COLLECTION BETWEEN RECOMBINING DEEP TRENCHES

Result

A field-free silicon slot of width w lies between two oxide-lined trenches. Its front plane collects every carrier that arrives, and its back plane, at depth d, reflects. Carriers are generated uniformly across the width in a thin sheet at the back. They diffuse with coefficient D and recombine at both sidewalls with surface recombination velocity S. The collection efficiency η, the collected current divided by the generation current, is

η = Σₙ Wₙ sech(2xₙd/w), with Wₙ = 2 sin²xₙ / [xₙ(xₙ + sin xₙ cos xₙ)],

where n = 1, 2, 3, … and xₙ are the positive roots of

x tan x = B, B = Sw/(2D).

When B → 0 with p held fixed, the series becomes the narrow-slot law

η = sech p, p = d √[2S/(wD)].

Premises: steady state, no bulk recombination, constant D and S > 0, a density n obeying linear diffusion, and no variation along the trenches.

Question

A slot is 1 µm wide and 3 µm deep. The model assumes D = 30 cm²/s and S = 10000 cm/s. How does η respond to each of these changes, made one at a time?

(a) S is doubled.
(b) D is halved.
(c) w is halved.
(d) d is doubled.
(e) One of the two sidewalls is made perfectly reflecting.

Answer by reasoning

The slot has B = 0.0167 and p = 0.775. The narrow-slot law gives a starting efficiency of 0.7603.

The quantity p² = (2S/w)(d²/D) is a product of two factors. The first is the rate at which both walls remove a laterally uniform density. The second is the diffusion time, defined here as d²/D. Since sech p falls as p rises, a change that raises p² lowers the efficiency.

(a) Doubling S doubles the wall-loss rate and hence p². The efficiency falls, to a predicted sech(√2 p) = 0.6015.

(b) Halving D doubles the diffusion time. The full series contains S and D through the ratio S/D alone, so the response equals that of (a), for any B.

(c) Halving w doubles the wall-loss rate. The narrow-slot law predicts the same fall as in (a).

(d) Doubling d quadruples the diffusion time. The efficiency falls further, to a predicted sech(2p) = 0.4065.

(e) A reflecting wall is a mirror plane. The slot is then one half of a slot of width 2w with two recombining walls, and both have the same efficiency. This halves p². The efficiency rises, to a predicted sech(p/√2) = 0.8667.

For small changes the same law gives

d ln η / d ln S = −½ p tanh p, d ln η / d ln d = −p tanh p.

A small relative change of depth therefore acts twice as strongly as the same relative change of S.

Answer by calculation

The first term of the full series gives:

Starting slot: x₁ = 0.1287, η = 0.7613.
(a) S doubled: η = 0.6044, a fall of 15.7 percentage points.
(b) D halved: η = 0.6044, the same fall.
(c) w halved: η = 0.6023, a fall of 15.9 percentage points.
(d) d doubled: η = 0.4081, a fall of 35.3 percentage points.
(e) One wall reflecting: η = 0.8680, a rise of 10.7 percentage points.

The omitted terms add less than 3.9 × 10⁻⁹ to η in each case, by the bound proved in step 4 below. The signs agree with the reasoning, and the predicted efficiencies differ from the calculated ones by at most 0.48 %.

The calculation also separates (a) from (c), which the narrow-slot law leaves equal. The first root obeys x₁²/B = x₁/tan x₁, a ratio that decreases as x₁ grows from 0 to π/2. The argument of the first sech is 2x₁d/w = p √(x₁/tan x₁). Doubling S raises B, while halving w lowers it. At equal p, the argument is therefore smaller in (a), and the calculated efficiency is higher there than in (c).

Doubling the depth of the starting slot costs more efficiency than doubling S or halving D at the starting depth, whereas making one wall reflecting raises the efficiency. The curves show the first term of the full series against d, with w = 1 µm and, except where a change is marked, D = 30 cm²/s and S = 10000 cm/s.

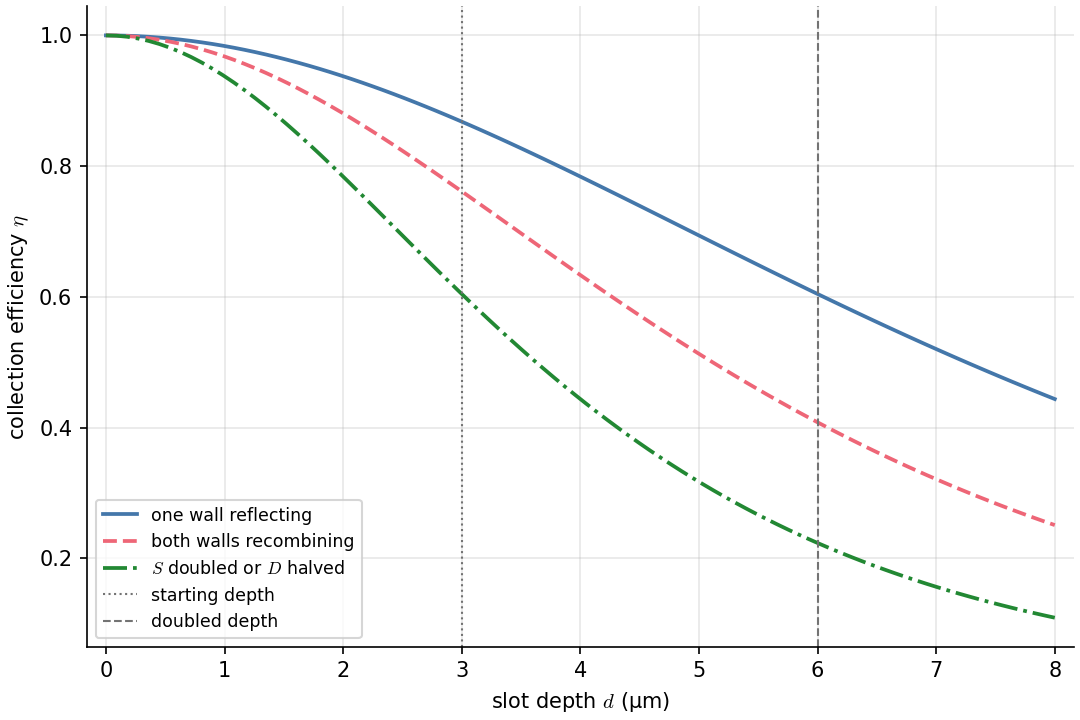

Proof

1. Boundary problem. Let y run from −w/2 to w/2 across the slot, and z from 0 at the collecting plane to d at the back. Let G be the number of carriers generated per unit back area and time. Outside the generation sheet,

∂²n/∂y² + ∂²n/∂z² = 0.

The collecting plane imposes n = 0 at z = 0. The back reflects, so the whole generated flux leaves the sheet towards the front: D ∂n/∂z = G at z = d. At the wall y = w/2 the outward flux is −D ∂n/∂y = Sn, and the mirror-image condition holds at y = −w/2.

2. Lateral modes. The problem is even in y, so the modes are cos(kₙy) sinh(kₙz) with kₙ = 2xₙ/w. Each satisfies the diffusion equation and vanishes at z = 0. The wall condition gives

Dkₙ sin xₙ = S cos xₙ, or xₙ tan xₙ = Sw/(2D) = B.

The function x tan x rises from 0 to infinity on each interval from (n − 1)π to (n − ½)π, and it is negative between these intervals. Each such interval thus holds one root. By the Sturm–Liouville theorem for this wall condition, the cosines are orthogonal and complete for even functions.

3. Coefficients. With u = 2y/w, expand the uniform generation as 1 = Σₙ aₙ cos(xₙu). The two integrals needed are

∫₀¹ cos(xₙu) du = sin xₙ / xₙ,
∫₀¹ cos²(xₙu) du = (xₙ + sin xₙ cos xₙ)/(2xₙ).

Their quotient is aₙ = 2 sin xₙ/(xₙ + sin xₙ cos xₙ). Matching the flux at z = d gives

n = (G/D) Σₙ aₙ cos(kₙy) sinh(kₙz) / [kₙ cosh(kₙd)].

The flux into the collecting plane is D ∂n/∂z at z = 0, which equals G Σₙ aₙ cos(kₙy) sech(kₙd). Averaging over the width multiplies each term by sin xₙ/xₙ. Division by G gives the stated series, with Wₙ = aₙ sin xₙ/xₙ.

4. Remainder. Each Wₙ is positive, because xₙ > |sin xₙ cos xₙ|. Parseval's theorem applied to the function 1 gives Σₙ Wₙ = 1. For n ≥ 2 the roots exceed π, so

0 < η − W₁ sech(2x₁d/w) < (1 − W₁) sech(2πd/w).

5. Narrow-slot law. As B → 0, x₁ → 0. Then x₁²/B = x₁/tan x₁ → 1 and W₁ → 1. At fixed p the first argument tends to (2d/w)√B = p. The remainder tends to zero because 1 − W₁ does. Hence η → sech p.

6. Mirror argument. In a slot of width 2w with equal recombining walls, the even density has ∂n/∂y = 0 on the midplane. Each half therefore satisfies the conditions of a slot of width w with one reflecting wall. Each half receives half the generation and delivers half the collected current, so the efficiencies are equal.